# How a strontium-carrying droplet responds to its surroundings

A direct liquid injector sprays octane droplets of diameter $d_0=$ 10 µm, carrying a dissolved strontium precursor, into nitrogen at $p=$ 100 kPa. How does the solvent's lifetime change when the droplet size, the solvent vapour in the gas or the pressure is changed?

At each stop, write down a sign and a size before reading on.

## The law to predict from

**Premises.** The droplet is a sphere, alone in a stagnant continuum gas. The gas profile is quasi-steady: it takes its steady form for each momentary diameter. Surface conditions stay constant, nitrogen does not dissolve, and the product $\rho_g D$ of gas density and vapour diffusivity is uniform. The precursor does not evaporate, and its effects on droplet volume, liquid density and solvent vapour pressure are set to zero.

Let $Y$ be the solvent's mass fraction in the gas, $Y_s$ at the surface and $Y_\infty$ far away, with $Y_\infty<Y_s<1$. Let $\dot m$ be the evaporated mass per time. Since nitrogen has no net flux, the vapour carries the whole flow, by convection plus diffusion:

$$\dot m\,Y-4\pi r^2\rho_g D\,\frac{dY}{dr}=\dot m .$$

Separating the variables and integrating from the droplet radius $a$ to infinity gives

$$\dot m=4\pi a\,\rho_g D\,\ln\frac{1-Y_\infty}{1-Y_s}=4\pi a\,\rho_g D\,\ln(1+B),\qquad B=\frac{Y_s-Y_\infty}{1-Y_s}.$$

**Stop.** The evaporation rate is proportional to $a$, while the surface area is proportional to $a^2$. Which power of the diameter falls linearly in time?

The liquid loses mass at the rate $-4\pi a^2\rho_l\,da/dt=\dot m$, where $\rho_l$ is the liquid density. Hence $a\,da/dt$ is constant, and with $d=2a$

$$d^2=d_0^2-Kt,\qquad K=\frac{8\rho_g D}{\rho_l}\ln(1+B),\qquad \tau=\frac{d_0^2}{K}.$$

The lifetime $\tau$ is the time at which the solvent diameter reaches zero.

## The starting case

The model uses these assumed parameters: $\rho_g=$ 1.2 kg/m³, $D=$ 8.0 mm²/s, $\rho_l=$ 700 kg/m³, and a solvent vapour pressure at the surface of $p_v=$ 10 kPa. The molecular masses are $M=$ 114.2 amu for octane and $M_c=$ 28.0 amu for nitrogen. The incoming gas is free of solvent, so $Y_\infty=0$.

For an ideal gas mixture the mole fraction at the surface is $x_s=p_v/p$. Converting it to a mass fraction gives

$$Y_s=\frac{x_sM}{x_sM+(1-x_s)M_c},\qquad B=\frac{Y_s}{1-Y_s}=\frac{M}{M_c}\,\frac{p_v}{p-p_v}\quad(Y_\infty=0).$$

The results are $Y_s=$ 0.312, $B=$ 0.453, $K=$ 41.0 µm²/ms and $\tau=$ 2.44 ms. These and all later values belong to the model.

## Change one: double the diameter

**Stop.** The injector now makes droplets of 20 µm. Does the lifetime double, quadruple or grow eightfold?

**Reasoning.** The droplet holds eight times the liquid. At corresponding stages of shrinkage it evaporates twice as fast, because $\dot m\propto a$. Eight divided by two is four.

**Calculation.** $K$ contains no diameter, so $\tau\propto d_0^2$ and the lifetime rises to 9.75 ms.

**Stop.** When the original droplet has just vanished, how much solvent remains in the large one?

The large droplet began with $d^2=4d_0^2$ and has lost $d_0^2$. Three quarters of its initial $d^2$ remain, and its volume fraction is $(3/4)^{3/2}=$ 0.650. The retained precursor has therefore been concentrated, on average over the droplet, by a factor of 1.54.

## Change two: put solvent vapour in the gas

Return to the original diameter. The gas now arrives with $Y_\infty=$ 0.1, while $Y_s$ is held fixed.

**Stop.** Does the lifetime rise or fall? Is the fractional loss in $K$ equal to $Y_\infty/Y_s$, the fractional loss in the difference $Y_s-Y_\infty$?

**Reasoning.** A smaller difference slows evaporation, so the lifetime rises. For the size, write

$$\ln(1+B)=\ln\frac{1}{1-Y_s}-\ln\frac{1}{1-Y_\infty}.$$

The function $\ln[1/(1-Y)]$ starts at zero and curves upward. At $Y_\infty$ it therefore lies below the straight line drawn from the origin to its value at $Y_s$. The subtracted term is a smaller share of the first term than $Y_\infty/Y_s$, so $K$ falls by less than the simple estimate.

**Calculation.** The simple estimate is a fall of 32.1 %. The law gives a fall of 28.2 %, and the lifetime rises by a factor of 1.39 to 3.40 ms.

## Change three: halve the pressure

Return to solvent-free gas and lower the pressure to 50 kPa. The surface temperature is held fixed, and with it $p_v$.

**Stop.** Diffusivity rises when pressure falls. Does this make $K$ larger through the factor $\rho_g D$?

**Reasoning.** At fixed temperature and composition, a dilute gas has $\rho_g\propto p$ and $D\propto 1/p$. The product does not change. The model also keeps its value fixed when the vapour fraction changes, so the response comes through $B$ alone.

Halving $p$ reduces $p-p_v$ to less than half, so $B$ more than doubles:

$$\frac{B_{\text{new}}}{B}=\frac{2(p-p_v)}{p-2p_v}.$$

**Stop.** Does $K$ more than double as well?

Doubling $K$ requires $1+B_{\text{new}}=(1+B)^2$, which means $B_{\text{new}}/B=2+B$. The actual ratio is 2.25, below the required 2.45. Thus $K$ rises by less than a factor of two.

**Calculation.** $K$ rises by a factor of 1.88, and the lifetime falls to 1.30 ms.

## Change four: use pressure to offset size

The injector again delivers droplets of 20 µm into solvent-free gas. The pressure is to be chosen so that their lifetime equals that of the original droplets at 100 kPa.

**Stop.** The lifetime must fall by a factor of four. Is a quarter of the original pressure low enough?

**Reasoning.** The first halving of pressure failed to double $K$. This suggests that a quarter of the pressure may fall short too, and the law can settle it. The requirement $\ln(1+B_{\text{new}})=4\ln(1+B)$ gives

$$B_{\text{new}}=(1+B)^4-1 .$$

Inserting $B_{\text{new}}=(M/M_c)\,p_v/(p_{\text{new}}-p_v)$ and solving for the pressure yields

$$p_{\text{new}}=p_v\left[1+\frac{M/M_c}{(1+B)^4-1}\right].$$

**Calculation.** The required pressure is 21.8 kPa, below the quarter value of 25 kPa. It remains above $p_v$, as the relation for $B$ requires.

The lifetime $\tau$ is plotted against the pressure $p$ for droplets of 10 µm and 20 µm in solvent-free gas, with $p_v=$ 10 kPa and $\rho_g D$ held fixed. Both curves fall as the pressure is lowered, and the curve for the larger droplets reaches the starting lifetime of 2.44 ms, marked by the horizontal line, only at $p_{\text{new}}$.

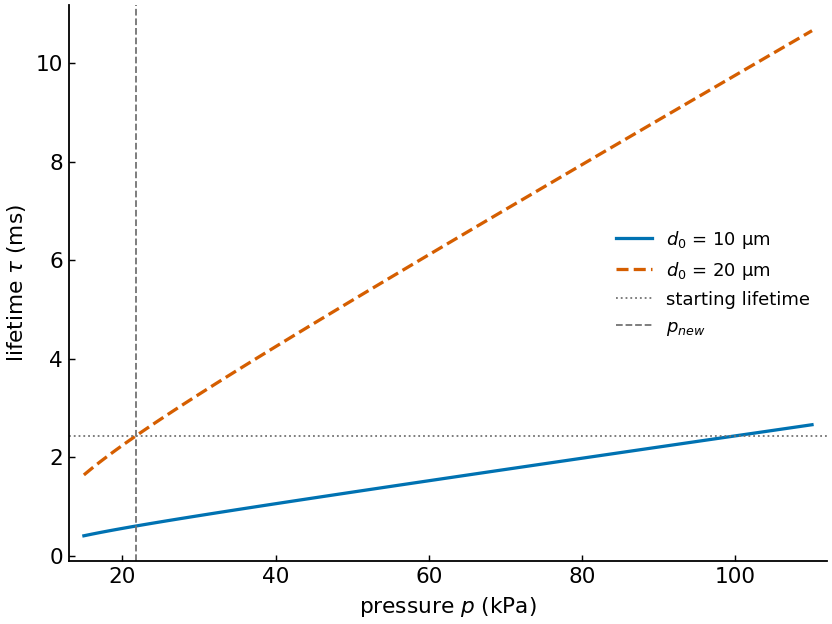

## Check your predictions

| Change from the starting case | Effect on $K$ | Lifetime relative to start |
|---|---:|---:|
| Diameter doubled | none | 4 |
| Solvent vapour added to gas | factor 0.718 | 1.39 |
| Pressure halved | factor 1.88 | 0.532 |
| Diameter doubled, pressure set to $p_{\text{new}}$ | factor 4 | 1 |

Size acts through $d_0^2$. Vapour in the gas and pressure act through $\ln(1+B)$, so their effects follow from the change in that logarithm.